## Response of the spherical aberration of a 10 kV objective

I change one setting of a combined electric and magnetic objective at a time. Which way does the spherical aberration coefficient $C_s$ move, how far, and can it reach zero?

### The aberration integral

I assume nonrelativistic electrons and static, rotationally symmetric fields with no charge or current in the beam region. The axial potential $\Phi(z)$, measured from where the electrons would be at rest, stays positive, so there is no mirror reversal. The object at $z_o$ and the image at $z_i$ are real. With axial flux density $B(z)$, $\eta=\sqrt{e/2m}$ and primes for $d/dz$, I define

$$p=\frac{\Phi'}{\Phi},\quad s=\frac{\Phi''}{\Phi},\quad t=\frac{\Phi'''}{\Phi},\quad b=\frac{\eta B}{\sqrt\Phi},\quad g=\frac{\eta B'}{\sqrt\Phi},\quad Q=s+b^2.$$

A ray from the axial object point has zero canonical angular momentum. Its signed radius $r$, in the plane rotating with it, makes $\int\sqrt{(\varphi-\eta^2A^2)(1+r'^2)}\,dz$ stationary, where the electric and azimuthal vector potentials are

$$\varphi=\Phi-\frac{\Phi''r^2}{4}+\frac{\Phi''''r^4}{64}-\dots,\qquad A=\frac{Br}{2}-\frac{B''r^3}{16}+\dots$$

For $r=h$, the quadratic terms give the paraxial equation $h''+ph'/2+Qh/4=0$. The quartic terms are $-\sqrt\Phi\,P/4$, with

$$P=\frac{h'^4}{2}+\frac{Qh^2h'^2}{4}+\left(Q^2-\frac{\Phi''''+4\eta^2BB''}{\Phi}\right)\frac{h^4}{32}.$$

For image-side angle $\alpha$ I write $r=\alpha h+\alpha^3\delta$, with $h(z_o)=h(z_i)=\delta(z_o)=0$ and $h'(z_i)=-1$, and define $C_s=-\delta(z_i)$. Multiplying the third-order Euler–Lagrange equation by $h$ and integrating by parts gives

$$C_s=\int_{z_o}^{z_i}\sqrt{\Phi/\Phi_i}\;P\,dz,\qquad \Phi_i=\Phi(z_i).$$

With $u=h'/h$, the paraxial equation reads $u'=-u^2-pu/2-Q/4$. Differentiation then confirms $32\sqrt\Phi\,P=2\sqrt\Phi\,h^4S+(\sqrt\Phi\,h^4W)'$, where

$$W=16u^3+8pu^2+\left(4Q+\tfrac52p^2\right)u+\tfrac{13}{8}p^3-\tfrac12sp-t+4b^2p-4bg,$$

$$\begin{aligned}S={}&\tfrac54(s+pu-p^2)^2+p^2\left(u+\tfrac78p\right)^2+2\left(g+bu-\tfrac54bp\right)^2\\&+2b^2\left(u+\tfrac14p\right)^2+\tfrac1{64}p^4+b^4+\tfrac1{16}b^2p^2.\end{aligned}$$

The boundary term $h^4W$ vanishes where $h=0$, and also for an object at infinity, where $h'$ and the fields die away. Hence

$$C_s=\frac1{16}\int_{z_o}^{z_i}\sqrt{\Phi/\Phi_i}\;h^4S\,dz.\tag{1}$$

Every term is nonnegative. A zero would require $p=b=0$ throughout, which leaves no lens. This is Scherzer's theorem: under my premises $C_s>0$.

### Reference objective

I assume model fields that continue undisturbed through the image plane. With $z=-a\cot\psi$,

$$\Phi=\Phi_0e^{k\psi},\qquad b=\frac{\beta}{a}\sin^2\psi.$$

For a beam entering parallel at column potential $\Phi_0$, the paraxial solution is

$$h=\left(\frac{\Phi_i}{\Phi}\right)^{1/4}\frac{a\sin\omega\psi}{\omega\sin\psi_i\sin\psi},\qquad \omega^2=1+\frac{3k^2}{16}+\frac{\beta^2}{4},$$

with its first focus at $\psi_i=\pi/\omega$. Writing $w_\pm=\omega\cot\omega\psi\pm\cot\psi$, I turn (1) into

$$C_s=\frac{a}{16\,\omega^4\sin^4\psi_i}\int_0^{\psi_i}e^{k(\psi_i-\psi)/2}\sin^2\psi\,\sin^4\omega\psi\;T\,d\psi,\tag{2}$$

$$T=\tfrac54k^2\left(w_+-\tfrac14k\right)^2+k^2\left(w_-+\tfrac58k\right)^2+2\beta^2(w_+-k)^2+2\beta^2w_-^2+\tfrac1{64}k^4+\beta^4+\tfrac1{16}\beta^2k^2.$$

The landing potential is 10 kV. I assume $a$ = 4 mm, $\Phi_0$ = 20 kV and $\omega$ = 2, which puts the focus at $z=0$. Then $k$ = −0.441, $\beta$ = 3.44 and $B(0)$ = 0.290 T. The model has $C_s$ = 1.05 mm, so a ray at 0.01 rad misses the axis by 1.05 nm in third order.

### Predictions

1. **Reverse the coil current.** Both $b$ and $g$ change sign, leaving $Q$, $h$ and $S$ unchanged. I predict no change.

2. **Halve all potentials, with $B$ divided by $\sqrt2$.** The ratios $p$, $s$, $b$, $g$ and $\Phi/\Phi_i$ are unchanged, and so is $C_s$.

3. **Halve $a$, with $B$ doubled.** The lens becomes a scaled copy. Since $h^4$ scales as $a^4$, $S$ as $a^{-4}$ and $dz$ as $a$, $C_s$ halves.

4. **Lower the column potential at fixed landing potential.** I stay within the model family and retune $\beta$ to hold the focus. The weight $\sqrt{\Phi/\Phi_i}\,h^4$ then varies as $\Phi^{-1/2}$, so slower electrons upstream should raise $C_s$. Freezing $T$ and taking $\Phi$ at $\psi_i/2$, where it equals $\sqrt{\Phi_0\Phi_i}$, I estimate $C_s\propto\Phi_0^{-1/4}$.

5. **Multiply the coil current, and with it $B$, by 1.1 at fixed $\Phi(z)$.** Now $\omega$ rises to 2.15, and the focus moves 0.440 mm upstream, where the potential is 10.5 kV. Because $\sin\psi_i$ is stationary at $\pi/2$, the factor $a/(\omega\sin\psi_i)$ in $h$ falls as $1/\omega$ to first order. Ignoring the rise of $\Phi_i$ and treating the stronger lens as a shrunken copy, I estimate a decrease by the factor $2/\omega$.

### Calculation

I integrate (2) for each change and divide by the reference value.

| Change | Predicted ratio | Calculated ratio | $C_s$ (mm) |
|---|---|---|---|
| 1. Current reversed | 1 | 1 | 1.05 |
| 2. Potentials halved | 1 | 1 | 1.05 |
| 3. Size halved | 1/2 | 0.500 | 0.526 |
| 4a. Column at 10 kV, no electric field | 1.19 | 1.12 | 1.18 |
| 4b. Column at 5 kV, accelerating field | 1.41 | 1.25 | 1.32 |
| 5. Current raised | 0.930 | 0.942 | 0.992 |

Each predicted direction holds, but I overestimated the effect of the column potential. Differentiating (2) at $k=0$, with $\omega=2$ held, gives

$$-\frac{d\ln C_s}{d\ln\Phi_0}=\frac14-\frac{76}{225\pi^2}-\frac{8}{15\pi^2},$$

which equals 0.162. The first correction arises because the integrand's centroid lies nearer the image than $\psi_i/2$. The second comes from the $-k$ in the third square of $T$, which I had frozen. This exponent predicts ratios of 1.12 and 1.25 for 4a and 4b, within one percent of the integrals.

The integral (2) falls more slowly with rising column potential than my first estimate $C_s\propto\Phi_0^{-1/4}$, while the points from the corrected exponent 0.162 lie close to it. In the plot I hold $\Phi_i$ = 10 kV, $a$ = 4 mm and $\omega$ = 2, retuning $\beta$ to keep the focus at $z=0$. Both power laws are scaled to the reference objective at $\Phi_0$ = 20 kV.

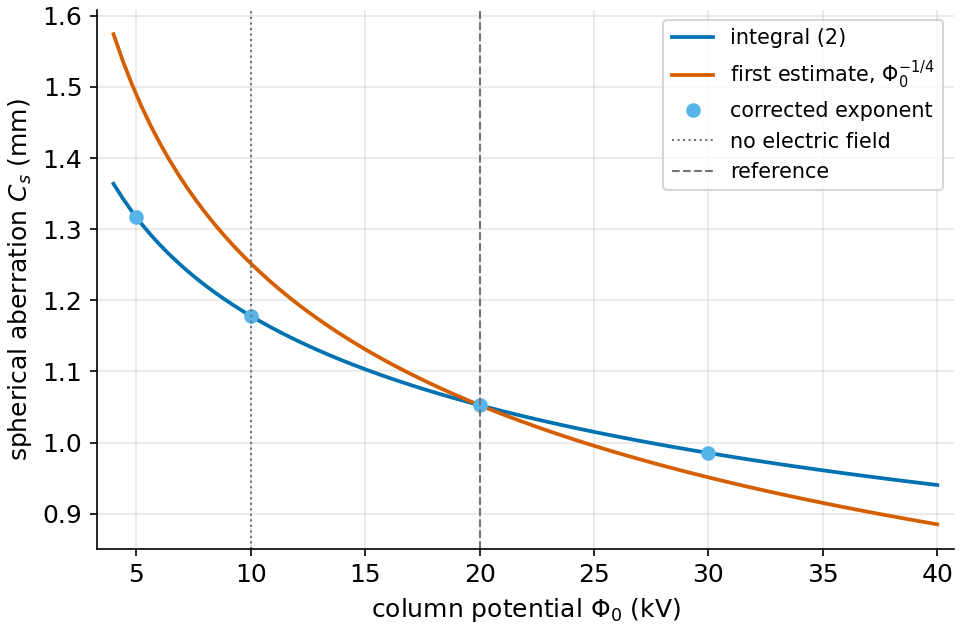

Retardation and the stronger coil current thus lower this model's $C_s$, but by (1) no setting that keeps the premises makes it zero or negative.